Hyperfine operator and Fermi contact term: limits and scaling

Premises and notation

An electron of mass m and charge −e obeys the Dirac equation with a central potential energy V(r). Units are SI, and E is the energy less mc². A fixed nucleus carries the moment μ = g_N μ_N I, where μ_N = eħ/2m_p and spins are measured in ħ. Its vector potential

A = (μ₀/4π) w(r) μ×n/r²,

with n the radial unit vector, is treated to first order. A point dipole has w = 1. A uniformly magnetised sphere of radius R has w = min(1, r³/R³).

Further, B = ∇×A, μ_B = eħ/2m, L is the orbital angular momentum and σ = 2S are the Pauli matrices. The unperturbed state has large and small components φ and χ and norm N = ⟨φ|φ⟩ + ⟨χ|χ⟩. In an s state φ is a real function g(r) times a constant unit spinor. Primes denote d/dr, unmarked integrals run from 0 to ∞, and C is Euler's constant.

Results

1. Operator. The first-order energy, read as a matrix within a degenerate level, is ΔE = ⟨φ|H_hf|φ⟩/N, with

H_hf = (e/m) K A·p + μ_B σ·(KB + ∇K×A),   K = 1/[1 + (E − V)/2mc²].   (1)

For c → ∞ at fixed V and A, K → 1. A point dipole then gives orbital, dipolar and contact terms:

H_hf = (μ₀/4π) μ_B {2μ·L/ħr³ + [3(σ·n)(μ·n) − σ·μ]/r³ + (8π/3) σ·μ δ³(r)}.   (2)

The dipolar term is integrated over angles first.

2. Contact density. In an s state ΔE = A_hf S·I, with

A_hf = (4μ₀/3) g_N μ_B μ_N ρ,   ρ = −(2/N) ∫ wK g g′ dr.   (3)

For K = w = N = 1 this ordinary integral equals g(0)².

3. Scales. Results 3 to 6 take a point charge, V = −Ze²/4πε₀r. With α the fine-structure constant and a₀ the Bohr radius, put x = Zα. Three lengths then form a ladder:

a = a₀/Z,   ħ/mc = xa,   r₀ = x²a/2 = Zα²a₀/2.

At r₀ the potential energy is −2mc². In the ground state πa³ρ is a function of x and R/a, and

A_hf = A₀ πa³ρ,   A₀ = (4/3) g_N (m/m_p) Z³α⁴mc².   (4)

4. Smearing. For a point dipole, if Kg² vanishes at the origin,

ρ = (1/N) ∫ K′g² dr,   K = r/[(1 + ε)(r + r₁)],   (5)

where ε = E/2mc² and r₁ = r₀/(1 + ε). The fraction of the weight K′ inside radius r is r/(r + r₁). It behaves as r/r₁ − (r/r₁)² at small r and as 1 − r₁/r at large r, and it passes 1/2 at r₁.

5. Nuclear charge. Let γ = √(1 − x²). For the ground state, a point dipole and x < √3/2,

πa³ρ = F(x) = 1/[γ(2γ − 1)].   (6)

At small x, F = 1 + 3x²/2 + 17x⁴/8 + …. At small d = √3/2 − x, F = 1/(√3 d) − 2/3 + …. The crossover, defined by F = 2, lies at γ = (1 + √5)/4, or x = 0.588.

6. Nuclear radius. For R ≪ a and γ > 1/2 the ground state has πa³ρ = F(1 − D), where to leading order

D = 3(2R/a)^(2γ−1)/[(2γ + 2)Γ(2γ)].   (7)

For x → 0 this becomes 3R/2a. At γ = 1/2 the pole of F is replaced by πa³ρ = 2[ln(a/2R) − C + 1/3] + O(R/a). The crossover from power law to logarithm lies at (2γ − 1) ln(a/2R) ≈ 1.

For x → 0 at fixed t = R/r₀, the field inside the sphere supplies the share

f(t) = 1 − 3/(2t) + 3/t² − 3 ln(1 + t)/t³   (8)

of ρ, and the ∇K term supplies the rest. At small t, f = 3t/4 − 3t²/5 + …; at large t, f = 1 − 3/(2t) + …. The shares are equal at t = 1.39.

Proofs

Result 1. The unperturbed equations are

(E − V)φ = c σ·p χ,   (E − V + 2mc²)χ = c σ·p φ.

The second gives χ = K σ·p φ/2mc. The nuclear field adds the off-diagonal blocks ec σ·A, so

N ΔE = 2ec Re⟨χ|σ·A|φ⟩ = (e/2m)⟨φ|σ·p K σ·A + σ·A K σ·p|φ⟩.   (9)

Use (σ·P)(σ·Q) = P·Q + iσ·(P×Q). Because K is radial, ∇·(KA) = 0, and the operator in the last bracket is 2KA·p + ħσ·∇×(KA). This proves (1).

For c → ∞, φ → φ₀ and cχ → χ₀ = σ·p φ₀/2m. With φ₀ normalised, (9) becomes the Lévy-Leblond form ΔE = 2e Re⟨χ₀|σ·A|φ₀⟩, and H_hf = (e/2m){σ·p, σ·A}.

For a point dipole A·p = (μ₀/4π) μ·L/r³, and away from the origin B = (μ₀/4π)[3n(n·μ) − μ]/r³, whose angular average is zero. The integral of B over a ball about the origin is, however,

∮ n×A r² dΩ = (μ₀/4π) ∮ [μ − n(n·μ)] dΩ = (μ₀/4π)(8π/3)μ.

This fixes the δ term and proves (2).

Result 2. In an s state χ = −i(ħKg′/2mc) σ·n times the spinor. Since n·A = 0, (σ·n)(σ·A) = iσ·(n×A). The same angular integral turns (9) into ΔE = (2μ₀/3) μ_B ρ σ·μ, which is (3). For K = w = 1 the integrand −2gg′ is −(g²)′, whose integral is g(0)².

Result 3. The five quantities ħ, m, c, Ze²/4πε₀ and R involve three dimensions and so form two independent pure numbers, x and R/a. Since ρ is an inverse volume, πa³ρ is a function of these. Inserting μ₀e² = 4παħ/c and a₀ = ħ/mcα in (3) gives (4).

Result 4. Here −V/2mc² = r₀/r, which gives K. Integration of (3) by parts gives (5). The boundary term Kg² at the origin, which is the δ contribution, vanishes by the premise. The weight inside r is K(r), and K(r)/K(∞) = r/(r + r₁).

Result 5. Elimination of χ leaves, for s states,

−(ħ²/2mr²)(r²Kg′)′ + Vg = Eg.

With s = r/a, the nodeless solution is g = s^(γ−1) exp(−s), with E = (γ − 1)mc². Indeed r₁ = (1 − γ)a and Kg′ = −2g/[(1 + γ)a], and substitution satisfies the equation. The ratio of small to large amplitude is x/(1 + γ), so N = 2⟨φ|φ⟩/(1 + γ). Equation (3) becomes

πa³ρ = ∫ w s^(2γ−2) exp(−2s) ds / [2 ∫ s^(2γ) exp(−2s) ds].   (10)

For w = 1 the numerator converges when γ > 1/2, and the quotient is 2Γ(2γ − 1)/Γ(2γ + 1) = F. The two regimes follow by inverting

γ(2γ − 1) = 1 − 3x²/2 + x⁴/8 + … = √3 d + 2d² + ….

The change of g and N must be kept along with K. The normalised Schrödinger ground state, inserted in (5) with ε = 0 and N = 1, would give

πa³ρ = 1 − x² exp(x²) E₁(x²) = 1 + x²(ln x² + C) + …,   (11)

where E₁ is the exponential integral. This lies below 1, whereas F exceeds 1.

The plot below shows πa³ρ against x for the ground state with a point charge and a point dipole, on a logarithmic scale, with phosphorus marked at x = 0.109. F follows its series at small x, passes 2 at x = 0.588 and approaches the pole term 1/(√3 d) as x nears √3/2. The estimate (11), which keeps K but not the change of g and N, moves the opposite way and falls steadily as x grows.

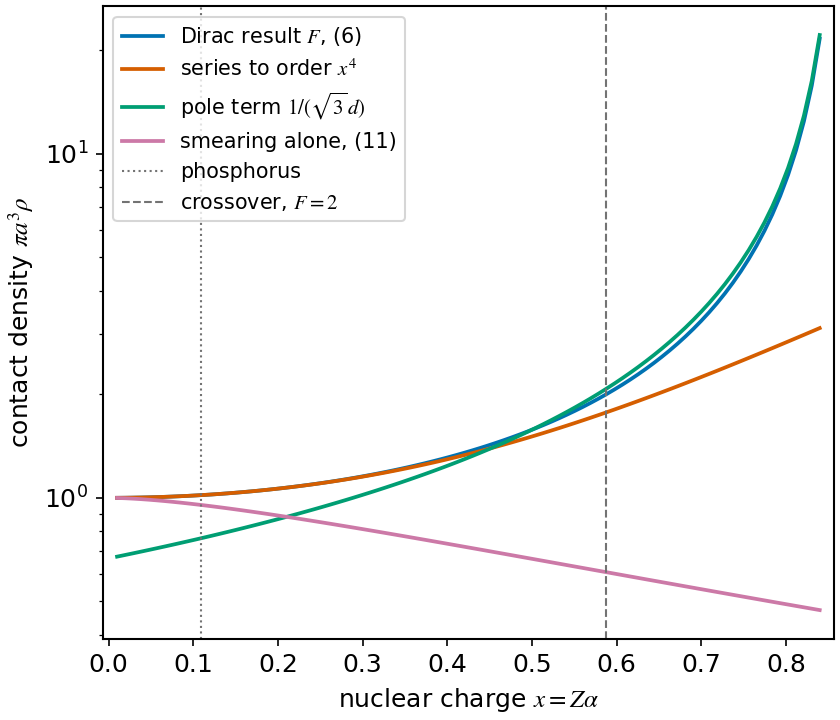

Result 6. For R ≪ a, set exp(−2s) = 1 inside the sphere. The numerator of (10) then loses

(R/a)^(2γ−1) [1/(2γ − 1) − 1/(2γ + 2)].

Division by its point-dipole value Γ(2γ − 1)/2^(2γ−1) gives (7). At γ = 1/2 the numerator is 1/3 + E₁(2R/a) + O(R/a) and the denominator is 1/2, which gives the logarithm. The power in (7) equals exp[−(2γ − 1) ln(a/2R)], which locates the crossover.

Integration of (3) by parts gives Nρ = ∫ (w′K + wK′)g² dr. The first term comes from the uniform field inside the sphere. For x → 0 at fixed t, ε vanishes and g becomes constant over both R and r₀. The two weights then sum to ∫ (wK)′ dr = 1. With u = r/R the first is ∫₀¹ 3tu³/(1 + tu) du, which is (8).

Numbers for phosphorus in silicon

Take Z = 15 and a model nucleus with assumed spin 1/2, assumed g_N = 2.3 and assumed radius R = 4 fm. Then x = 0.109, and the ladder of lengths is

a = 3.53 pm,   ħ/mc = 386 fm,   r₀ = 21.1 fm.

For the ground state of the one-electron ion with this nucleus, A₀/h = 1.98 THz and F = 1.0183, while (11) would give 0.9532. The size correction D = 0.00184 is smaller than F − 1. The ratio t = 0.189 lies below the crossover, and (8) assigns the share f = 0.123 to the field inside the nucleus.

The donor state is modelled as a hydrogenic envelope times an atomic-scale factor that is s-like about the nucleus. The envelope has an assumed isotropic mass m* = 0.3 m and moves in the potential −e²/4πε₀κr. The static dielectric constant of silicon is κ = 11.7 (compiled value at 300 K, Ioffe Institute). Rescaling the hydrogen problem gives the radius a* = κ(m/m*)a₀ = 2.06 nm and the central envelope density 1/πa*³.

Define η by ρ = η/πa*³, so that it contains all atomic-scale structure, including the donor's relativistic and nuclear-size factors. Equation (3) gives

A_hf = (4/3) g_N η (m*/κm)³ (m/m_p) α⁴mc².

At fixed η the coupling scales as (m*/κ)³. An assumed η = 10000 gives ρ = 3.62 × 10²³ cm⁻³ and A_hf/h = 98.7 MHz for the model. Since S·I has the eigenvalues 1/4 and −3/4, A_hf is the zero-field splitting between triplet and singlet.

Near the nucleus the model takes the unscreened potential, the free mass m and ε = 0. The smearing radius therefore stays r₀, independent of κ and m*, and the envelope radius exceeds it by the factor a*/r₀ = 9.77 × 10⁴.